\textbf{Lecturer.} Two free-standing mirrors of the Mo/Be kind, with 10 and 20 equal periods, stand in vacuum. At 11.3 nm, 45$^\circ$ from the normal and s polarisation they reflect
\begin{equation}
R_N=0.551,\qquad R_{2N}=0.898,\qquad N=10.
\end{equation}
These data are made for the exercise and rounded. Their errors are independent, each with standard uncertainty $\sigma_R=0.002$. In our lossless model a period is a Mo-like slab of thickness $t=4.0$ nm and real index $n$, followed by a Be-like spacer of assumed index 1. Find $n$, with its uncertainty.

\textbf{Student.} Two numbers for a whole stack? I don't even know the spacer thickness.

\textbf{Lecturer.} You won't need it. Let $a$ and $b$ be the amplitudes of the forward and backward waves, with time factor $e^{-i\omega t}$. One period gives
\begin{equation}
\begin{pmatrix}a_0\\ b_0\end{pmatrix}=M\begin{pmatrix}a_1\\ b_1\end{pmatrix},\qquad
M=\begin{pmatrix}A&B\\ C&D\end{pmatrix},\qquad \det M=1 .
\end{equation}
Without loss $|a|^2-|b|^2$ is conserved, so $D=A^*$, $B=C^*$ and $|A|^2-|C|^2=1$. The Bloch wavenumber $K$ for period $d$ obeys $\cos Kd=\tfrac12\,\mathrm{tr}\,M=\mathrm{Re}\,A$. By Cayley--Hamilton, $M^2=2\cos(Kd)\,M-1$, and induction gives
\begin{equation}
M^N=\frac{\sin NKd}{\sin Kd}\,M-\frac{\sin (N-1)Kd}{\sin Kd}\,\mathbf 1 .
\end{equation}

\textbf{Student.} So the lower-left element is $C_N=C\sin(NKd)/\sin(Kd)$. But reflectance needs $A_N$ too.

\textbf{Lecturer.} Nothing enters from behind, so $R_N=|C_N/A_N|^2$, and flux conservation gives $|A_N|^2=1+|C_N|^2$. Hence
\begin{equation}
R_N=\frac{|C|^2}{|C|^2+\left(\sin Kd/\sin NKd\right)^2},\qquad
Q_N\equiv\frac{R_N}{1-R_N}=|C|^2\,\frac{\sin^2NKd}{\sin^2Kd}.
\end{equation}
Now divide the two data.

\textbf{Student.} The double-angle formula gives $Q_{2N}/Q_N=4\cos^2NKd$. The data give 7.17, which exceeds 4. A squared cosine above one? Your data are broken.

\textbf{Lecturer.} They say that $K$ is complex. Since $\cos Kd$ is real, the alternative to real $Kd$ is $Kd=m\pi+i\kappa$, with integer $m$ and $\kappa>0$: a stop band. Then
\begin{equation}
\kappa=\frac1N\,\mathrm{arcosh}\!\left(\frac12\sqrt{\frac{Q_{2N}}{Q_N}}\right),\qquad
|C|=\sqrt{Q_N}\,\frac{\sinh\kappa}{\sinh N\kappa}.
\end{equation}
The values are $\kappa=0.0802$ and $|C|=0.0998$.

\textbf{Student.} Could measurement error have carried the ratio past 4?

\textbf{Lecturer.} Differentiate $\ln Q$. To first order its standard uncertainty is
\begin{equation}
s_j=\frac{\sigma_R}{R_j(1-R_j)},\qquad s_N=0.00808,\qquad s_{2N}=0.0218.
\end{equation}
The logarithm of the ratio lies above $\ln4$ by 25 times its uncertainty $\sqrt{s_N^2+s_{2N}^2}$.

The ratio $Q_{2N}/Q_N$ exceeds 4, the most that a real $K$ allows, and so requires a stop band. The figure shows this as reflectance $R_j$ against the number of periods $j$, drawn as a continuous variable, for fixed $\kappa=0.0802$ and $|C|=0.0998$, and for the limit $\kappa\to0$ with $|C|$ readjusted to give the same $R_N$. Both curves pass through the first datum, but at $2N$ periods the limit reaches only 0.831, below the second datum of 0.898.

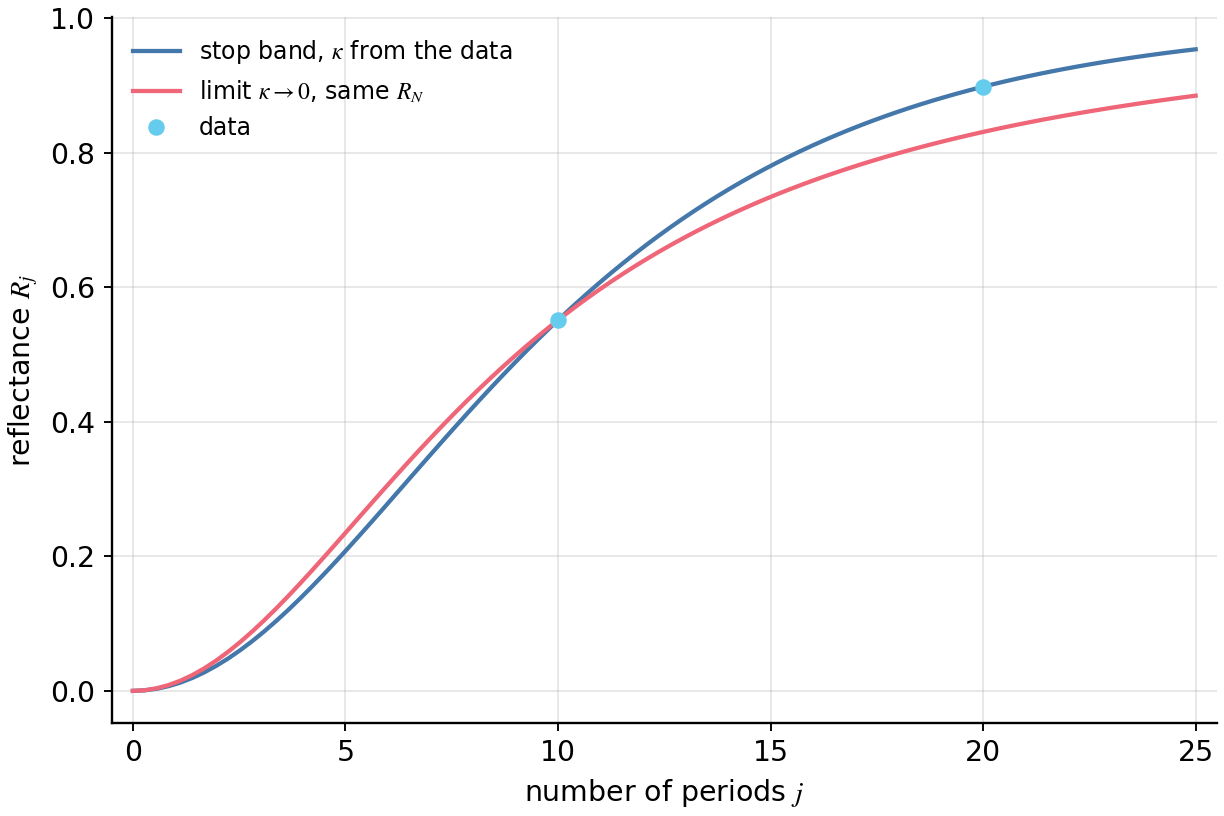

\textbf{Student.} Fine, a stop band. But $|C|$ is a matrix element, and you asked for an index.

\textbf{Lecturer.} In s polarisation the field and its normal derivative are continuous. Let $q_1$ and $q_2$ be the normal wavenumbers in vacuum and slab. Matching at both faces gives
\begin{equation}
|C|=\frac{|q_1^2-q_2^2|}{2q_1q_2}\,|\sin q_2t| .
\end{equation}
The spacer, having the index of vacuum, changes the phase of $C$ but not its modulus.

\textbf{Student.} That is why its thickness drops out. And the angle?

\textbf{Lecturer.} Here $q_1^2=k_0^2/2$, with $k_0=2\pi/\lambda$. Take $1/\sqrt2<n<1$ as a premise and set $u=1-n^2$, $s=\sqrt{1-2u}$ and $p=q_1t=1.57$. Then $q_2=q_1s$ and
\begin{equation}
|C|=f(u)=\frac{u\sin(ps)}{s}.
\end{equation}

\textbf{Student.} A transcendental equation. Which root do you pick?

\textbf{Lecturer.} There is one. Since $p<\pi$ and $0<s<1$, $\sin(ps)/s$ grows as $s$ falls, so $f$ increases with $u$. The root is $u=0.0913$, hence $n=\sqrt{1-u}=0.9533$.

\textbf{Student.} Four decimals from three-digit data? Show me the error.

\textbf{Lecturer.} Differentiating the formulas for $\kappa$ and $|C|$ gives
\begin{align}
d\kappa&=\frac{d\ln Q_{2N}-d\ln Q_N}{2N\tanh N\kappa},\\
d\ln|C|&=\left(\tfrac12-h\right)d\ln Q_N+h\,d\ln Q_{2N},\qquad
h=\frac{\coth\kappa-N\coth N\kappa}{2N\tanh N\kappa}.
\end{align}
Independent errors add in quadrature:
\begin{equation}
\sigma_\kappa=\frac{\sqrt{s_N^2+s_{2N}^2}}{2N\tanh N\kappa},\qquad
\frac{\sigma_C}{|C|}=\sqrt{\left(\tfrac12-h\right)^2s_N^2+h^2s_{2N}^2}.
\end{equation}
From $n^2=1-u$ follows $dn=-du/(2n)$, so
\begin{equation}
\sigma_n=\frac{\sigma_C}{2n f'(u)},\qquad
f'(u)=\frac{\sin ps}{s}+u\left(\frac{\sin ps}{s^3}-\frac{p\cos ps}{s^2}\right).
\end{equation}
With $\lambda$, $t$ and the angle taken as exact, the results are
\begin{equation}
\begin{aligned}
\kappa&=0.0802\pm0.0018,\\
|C|&=0.0998\pm0.0007,\\
n&=0.9533\pm0.0003.
\end{aligned}
\end{equation}

\textbf{Student.} One last objection: does any spacer produce both $|C|$ and $\kappa$?

\textbf{Lecturer.} Its thickness turns the phase of $A$ at fixed $|A|=\sqrt{1+|C|^2}$. We need $|\mathrm{Re}\,A|=\cosh\kappa$, which is possible if $\sinh\kappa\le|C|$. Here $\sinh\kappa=0.0803$, so a spacer exists. The index found belongs to this lossless model, not to molybdenum.